\section*{Does the boundary layer have to fill first?}

TiCl$_4$ at number density $n$ diffuses through an argon boundary layer of thickness $d$ to a flat surface. Let $z$ be the distance from the surface, $c(z,t)$ the precursor density, $c_s=c(0,t)$, and $J$ the net flux towards the surface. The precursor is dilute, the diffusivity $D$ is constant, and no bulk flow crosses the layer. Each area takes up $N_s$ molecules at saturation, so $J=N_s\,d\theta/dt$.

\subsection*{Where the assumption enters}

A Maxwellian of mean speed $v$ plus a part odd in the normal velocity gives the impinging flux $c_sv/4+J/2$. A fraction $\beta=\beta_0(1-\theta)$ of it reacts, hence
\begin{equation}
c_s=JR,\qquad R(\theta)=\frac{4}{v\beta_0(1-\theta)}-\frac{2}{v}.
\end{equation}
The quasi-steady assumption now sets $\partial c/\partial t=0$ in the gas. The profile is then a straight line and $n-c_s=Jd/D$. Adding the two density differences and integrating from $\theta=0$ gives the time $t_0$ to reach $\theta$:
\begin{equation}
\left(\frac dD-\frac2v\right)\theta+\frac{4}{v\beta_0}\ln\frac1{1-\theta}=\frac{nt_0}{N_s}.
\end{equation}

\textbf{Predict.} The layer is empty at $t=0$, when its outer edge is switched to $n$. Does gas storage lengthen or shorten the time to reach a given $\theta$?

\subsection*{Dropping it}

Multiply $\partial c/\partial t=D\,\partial^2c/\partial z^2$ by $d-z$ and integrate over the layer. Integration by parts gives
\begin{equation}
n-c_s=\frac{Jd}{D}+\frac1D\frac{dM}{dt},\qquad M=\int_0^d(d-z)\,c\,dz.
\end{equation}
The storage term is new. Integrating over time with $M(0)=0$ turns it into a delay:
\begin{equation}
t=t_0+\frac{M(t)}{nD}.
\end{equation}
Since $M>0$, storage lengthens the time.

\textbf{Predict.} Which profile gives $M$ to first order?

The layer relaxes in a time of order $d^2/D$, while the surface fills on the scale $N_sd/(nD)$. Their ratio is $\varepsilon=nd/N_s$. For small $\varepsilon$, at fixed $\theta$ between 0 and 1 and fixed $\beta_0$ and $vd/D$, the start-up transient has decayed and the profile departs from a straight line by order $\varepsilon$. The straight line therefore suffices:
\begin{equation}
M\simeq\frac{d^2}{6}(n+2c_s),\qquad \frac{c_s}{n}\simeq\frac{R}{R+d/D}.
\end{equation}
The first correction is
\begin{equation}
\Delta t=\frac{d^2}{6D}\left(1+\frac{2R}{R+d/D}\right).
\end{equation}

\textbf{Predict.} What happens to $\Delta t$ as $\theta\to1$? There $R\to\infty$, so $\Delta t\to d^2/(2D)$.

\subsection*{Size at 5 mbar}

Take 500 K and a TiCl$_4$ mole fraction of 0.2 \%. The model assumes $d=$ 2 mm, $D=$ 40 cm$^2$/s at this pressure, $N_s=$ 2 nm$^{-2}$ and $\beta_0=$ 0.1. The ideal-gas law gives $n$, and a molecular mass of 189.7 amu gives $v=\sqrt{8k_BT/(\pi m)}=$ 236 m/s. Then $\varepsilon=$ 0.145.

For $\theta=$ 0.9:
\begin{itemize}
\item quasi-steady time: $t_0=$ 11.5 ms;
\item storage delay: $\Delta t=$ 0.424 ms, or 3.69 \% of $t_0$;
\item time removed by the half-range term: $2N_s\theta/(nv)=$ 0.105 ms.
\end{itemize}
In this model, the storage delay exceeds the half-range correction. A calculation that keeps the $2/v$ term but drops storage has left out the larger of the two.

The comparison of the storage delay with the half-range correction is plotted here against $\theta$, at 5 mbar, 500 K and a mole fraction of 0.2 \%, with $d=$ 2 mm, $D=$ 40 cm$^2$/s, $N_s=$ 2 nm$^{-2}$ and $\beta_0=$ 0.1 held fixed. The storage delay is the larger of the two over the whole range shown, and it rises towards $d^2/(2D)$ as the surface approaches saturation.

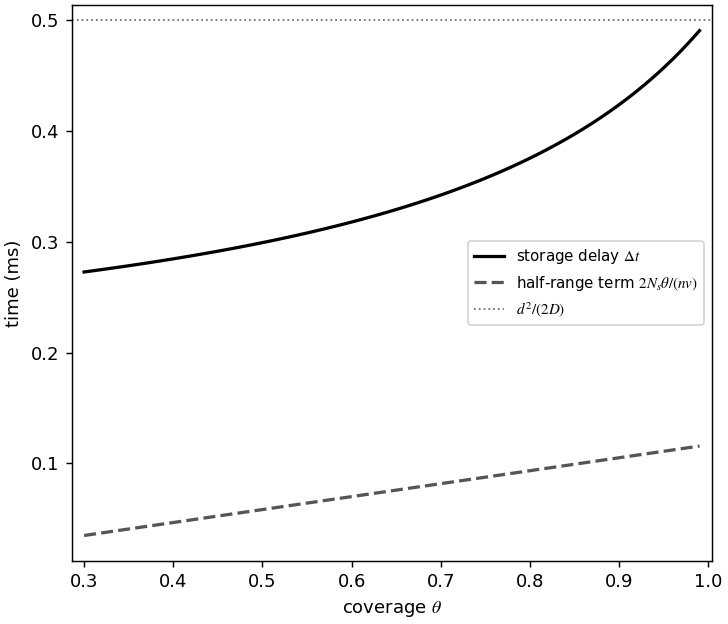

